# Voltage-ramp law for exponentially accelerated switching: comments on the derivation

**The statement under comment.** A memory cell held at constant voltage $V$ switches after the time

$$\tau(V)=\tau_0\,e^{-V/V_0}.$$

If growth towards the switched state accumulates linearly, a ramp $V(t)=\beta t$ switches the cell at

$$V_{\text{set}}=V_0\ln\!\left(1+\frac{\beta\tau_0}{V_0}\right).$$

**1. On the symbols.** The voltage $V$ is counted positive in the polarity that drives switching. It is the voltage across the switching element itself, so no series resistance enters. The ramp starts at $t=0$ with $V=0$ and has the constant rate $\beta>0$. The parameters $\tau_0>0$ (a time) and $V_0>0$ (a voltage) stay fixed during the ramp, which includes the premise of a fixed temperature. The three quantities combine into one pure number,

$$\rho=\frac{\beta\tau_0}{V_0},$$

and the law reads $V_{\text{set}}/V_0=\ln(1+\rho)$. Since $V_0/\beta$ is the time in which the ramp rises by $V_0$, $\rho$ is $\tau_0$ measured in units of that time.

**2. On "accumulates linearly".** The phrase concerns a progress variable $D$, which is 0 in the fresh cell and 1 at switching. The premise is

$$\frac{dD}{dt}=\frac{1}{\tau(V(t))}.$$

At constant voltage this gives $D=t/\tau(V)$, so $D=1$ at $t=\tau(V)$, in agreement with the definition of $\tau$.

The premise does not require a filament to lengthen at a constant speed. Let $x$ be its length, growing from $x_0$ to the switching length $x_1$ by

$$\frac{dx}{dt}=f(x)\,g(V),$$

with $f$ continuous and positive on $[x_0,x_1]$ and $g$ positive. Separating the variables at constant $V$ gives the switching time

$$\tau(V)=\frac{G}{g(V)},\qquad G=\int_{x_0}^{x_1}\frac{dx}{f(x)}.$$

Now define

$$D(x)=\frac1G\int_{x_0}^{x}\frac{dx'}{f(x')}.$$

It runs from 0 to 1. By the chain rule, for any time-dependent voltage,

$$\frac{dD}{dt}=\frac{1}{G f(x)}\,f(x)\,g(V)=\frac{g(V)}{G}=\frac1{\tau(V)}.$$

Thus a growth rate that factors into a function of state and a function of voltage is sufficient for linear accumulation.

An example shows the difference between $x$ and $D$. Take $x_0=0$, $x_1=\ell$ and $f=1+ax/\ell$ with $a>0$. Then $G=\ell\ln(1+a)/a$ and

$$D=\frac{\ln(1+ax/\ell)}{\ln(1+a)}.$$

At constant voltage $D=t/\tau$, hence

$$\frac{x}{\ell}=\frac{(1+a)^{t/\tau}-1}{a}.$$

The length grows exponentially in time, while the progress variable grows linearly.

**3. On replacing the constant voltage by a ramp.** The function $\tau(V)$ is defined through experiments at constant voltage. The premise of comment 2 carries it over to a changing voltage, because the rate of $D$ depends on the present voltage and not on earlier ones. Two successive holds, $t_1$ at $V_1$ and $t_2$ at $V_2$, contribute

$$D=\frac{t_1}{\tau(V_1)}+\frac{t_2}{\tau(V_2)}.$$

For many short holds the sum becomes a Riemann sum. Since $1/\tau(\beta t)$ is continuous in $t$, the sum converges to the integral as the holds shrink, and the switching condition is

$$\int_0^{t_{\text{set}}}\frac{dt}{\tau(\beta t)}=1.$$

**4. On the integration.** Insert the exponential law:

$$D(t)=\frac1{\tau_0}\int_0^t e^{\beta t'/V_0}\,dt'.$$

Substitute $y=\beta t'/V_0$, so that $dt'=(V_0/\beta)\,dy$. The limits become 0 and $\beta t/V_0$:

$$D(t)=\frac{V_0}{\beta\tau_0}\int_0^{\beta t/V_0}e^y\,dy=\frac{1}{\rho}\left(e^{\beta t/V_0}-1\right).$$

Set $D=1$ and write $V_{\text{set}}=\beta t_{\text{set}}$:

$$e^{V_{\text{set}}/V_0}=1+\rho .$$

Taking the natural logarithm gives

$$V_{\text{set}}=V_0\ln(1+\rho),\qquad t_{\text{set}}=\frac{V_0}{\beta}\ln(1+\rho).$$

There is one such time: $D(t)$ is continuous and strictly increasing, starts at 0 and grows without bound, so it crosses 1 once.

**5. On the 1 inside the logarithm.** It is the lower limit of the integral. If a fresh cell is ramped from $V_i$ instead of zero, the same integration gives

$$e^{V_{\text{set}}/V_0}=e^{V_i/V_0}+\rho .$$

For $V_i=0$ the first term is 1. Dropping it from the law leaves $V_0\ln\rho$, and the difference is

$$V_{\text{set}}-V_0\ln\rho=V_0\ln\!\left(1+\frac1\rho\right)<\frac{V_0}{\rho},$$

because $\ln(1+z)<z$ for $z>0$. The shortened form therefore becomes accurate as $\rho$ grows. For $\rho<1$ it gives a negative voltage, whereas the full law gives a positive one.

In the opposite limit $\rho\to0$, $\ln(1+\rho)/\rho\to1$, so $V_{\text{set}}/(\beta\tau_0)\to1$ and $t_{\text{set}}\to\tau_0$. The ramp is then so slow that the cell switches at the rate it has at zero voltage.

**6. On switching at zero voltage.** The exponential law assigns the finite time $\tau_0$ to $V=0$. A model with balanced forward and backward steps removes this feature. Let the forward rate be $e^{V/V_0}/\tau_0$ and the backward rate $e^{-V/V_0}/\tau_0$. The net rate is

$$\frac{dD}{dt}=\frac{2}{\tau_0}\sinh\frac{V}{V_0},$$

which vanishes at $V=0$. With $y=V/V_0$ and $v=V_{\text{set}}^{\text{bal}}/V_0$, the ramp condition becomes

$$\rho=\int_0^v2\sinh y\,dy=2(\cosh v-1)=4\sinh^2\frac v2 ,$$

and therefore

$$V_{\text{set}}^{\text{bal}}=2V_0\,\operatorname{arsinh}\frac{\sqrt\rho}{2}.$$

To compare the two laws, write the condition as $e^v+e^{-v}=2+\rho$. Since $0<e^{-v}<1$ for $v>0$,

$$1+\rho<e^v<2+\rho .$$

The balanced model switches at the higher voltage, and the shift obeys

$$0<V_{\text{set}}^{\text{bal}}-V_{\text{set}}<V_0\ln\frac{2+\rho}{1+\rho}<\frac{V_0}{1+\rho}.$$

For large $\rho$ the treatment of zero voltage thus has a vanishing influence on the switching voltage of the ramp.

**7. On a tempting shortcut.** One might set the elapsed time equal to the constant-voltage switching time at the present voltage, $V/\beta=\tau(V)$. With $w=V/V_0$ this reads

$$w\,e^w=\rho,\qquad w=W(\rho),$$

where $W$ is the Lambert function, the positive solution for $\rho>0$. This condition credits the cell with having spent the whole elapsed time at the present voltage, although it spent that time at lower voltages. The progress actually made by then is

$$D=\frac{e^w-1}{\rho}=\frac{e^w-1}{w\,e^w}=\frac{1-e^{-w}}{w}<1 .$$

The inequality follows from $1-e^{-w}=\int_0^we^{-y}dy<w$. The cell has not yet switched, so the shortcut gives too low a voltage: $V_0W(\rho)<V_{\text{set}}$.

The switching voltage in units of $V_0$ is plotted against $\rho$ for the full law, the balanced model, the shortened form and the shortcut; in these units no other parameter enters. Towards large $\rho$ the first three curves merge, while the shortcut stays visibly below them. Towards small $\rho$ the shortcut approaches the full law, the balanced model lies above it, and the shortened form turns negative below $\rho=1$.

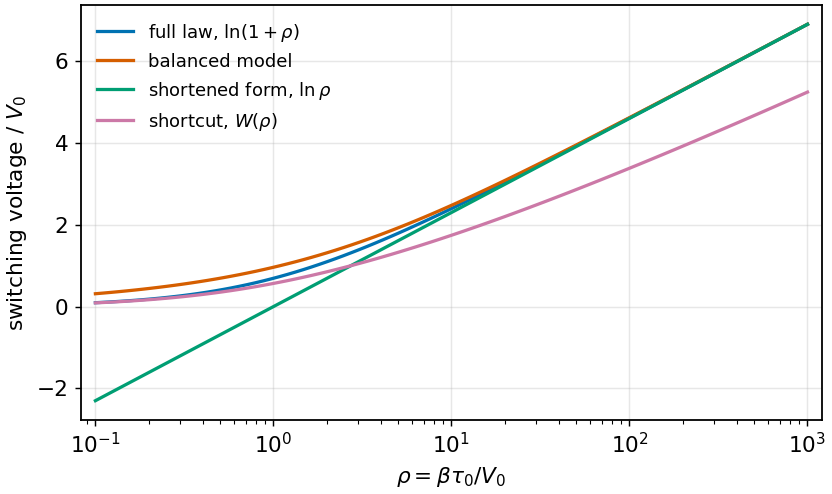

**8. On where the growth happens.** At the switching voltage the constant-voltage time has fallen to

$$\tau(V_{\text{set}})=\frac{\tau_0}{1+\rho}=\frac{V_0}{\beta}\,\frac{\rho}{1+\rho}.$$

For large $\rho$ it approaches $V_0/\beta$. The ramp then switches the cell when the constant-voltage time has come down to the time in which the voltage rises by $V_0$.

The share of the growth made during the last interval $V_0$ of the ramp follows from the integral of comment 4, provided that $V_{\text{set}}\ge V_0$:

$$\Delta D=\frac1\rho\left(e^{V_{\text{set}}/V_0}-e^{V_{\text{set}}/V_0-1}\right)=\left(1+\frac1\rho\right)\left(1-\frac1e\right).$$

More than half of the growth falls in this interval, since $1-1/e>1/2$.

**9. On reading $V_0$ from the ramp rate.** Differentiate the law at fixed $\tau_0$ and $V_0$. Because $d\rho/d\ln\beta=\rho$,

$$\frac{dV_{\text{set}}}{d\ln\beta}=V_0\,\frac{\rho}{1+\rho}=V_0\left(1-e^{-V_{\text{set}}/V_0}\right).$$

The slope of $V_{\text{set}}$ against $\ln\beta$ lies below $V_0$ and approaches it for large $\rho$. A tenfold faster ramp raises the switching voltage by

$$V_0\ln\frac{1+10\rho}{1+\rho},$$

which tends to $V_0\ln10$ for large $\rho$. The switching voltage rises with $\beta$, yet the switching time falls: $t_{\text{set}}=\tau_0\ln(1+\rho)/\rho$, and $\ln(1+\rho)/\rho=\int_0^1dz/(1+\rho z)$ decreases with $\rho$.

**10. On a ramp made of steps.** Let the voltage take the levels $V_k=k\,\Delta V$ with $k=0,1,2,\dots$, each held for $\delta t$, and let $\beta=\Delta V/\delta t$. Put $u=\Delta V/V_0$, so that $\delta t/\tau_0=u/\rho$. After $n$ holds the geometric sum gives

$$D_n=\frac u\rho\sum_{k=0}^{n-1}e^{ku}=\frac u\rho\,\frac{e^{nu}-1}{e^u-1}.$$

The condition $D_n\ge1$ is equivalent to

$$n\ge n_*=\frac1u\ln\!\left(1+\rho\,\frac{e^u-1}{u}\right).$$

The cell switches during hold number $n$, where $n$ is the smallest integer that satisfies this. The level is then $(n-1)\Delta V$, which lies between $n_*\Delta V-\Delta V$ and $n_*\Delta V$. As $u\to0$ at fixed $\rho$, $(e^u-1)/u\to1$ and $n_*\Delta V\to V_0\ln(1+\rho)$. Both bounds then meet at $V_{\text{set}}$, and the continuous law is recovered.

**11. On switching by a random event.** The same integral appears if switching is a single random event with probability $dt/\tau(V)$ in the next interval $dt$, given that it has not yet occurred. At constant voltage $\tau(V)$ is then the mean waiting time. The probability $S$ that the cell is still unswitched obeys

$$\frac{dS}{dt}=-\frac{S}{\tau(V(t))},\qquad S(0)=1,$$

so $S=e^{-D}$, with $D$ from comment 4. The value $D=1$ now marks the voltage at which $S=1/e$. For a switched fraction $p$, with $0<p<1$, set $e^{-D}=1-p$ and solve:

$$V_p=V_0\ln\!\left(1+\rho\ln\frac1{1-p}\right).$$

The median, $p=1/2$, is $V_0\ln(1+\rho\ln2)$. It lies below $V_{\text{set}}$ because $\ln2<1$. The deterministic law therefore gives a definite quantile of the random model, not its median.

**12. On the numbers: a model Ag–GeS₂ cell.** The cell is represented by the premises of comments 1 and 2, with positive voltage on the silver electrode as the switching polarity. The sweep rate is $\beta$ = 0.1 V/s. The two parameters are assumed: $\tau_0$ = 100 s and $V_0$ = 30 mV. The results below belong to this model.

First, the pure number:

$$\rho=\frac{\beta\tau_0}{V_0},$$

which equals 333. The law then gives $V_{\text{set}}=V_0\ln(1+\rho)$ = 174 mV, reached after $t_{\text{set}}=V_{\text{set}}/\beta$ = 1.74 s.

The other comments can be read off for the same sweep:

| Quantity | Value |
|---|---|
| Constant-voltage time at $V_{\text{set}}$ | 0.299 s |
| Growth made in the last interval $V_0$ | 63.4 % |
| Voltage from the shortcut of comment 7 | 130 mV |
| Progress $D$ at that shortcut voltage | 0.227 |
| Upward shift in the balanced model of comment 6 | 0.0893 mV |
| Rise of $V_{\text{set}}$ for a tenfold faster ramp | 69.0 mV |

The model cell switches at 174 mV. The shortcut would place the event 44.1 mV lower, at a point where the accumulated growth is still less than half of what switching requires.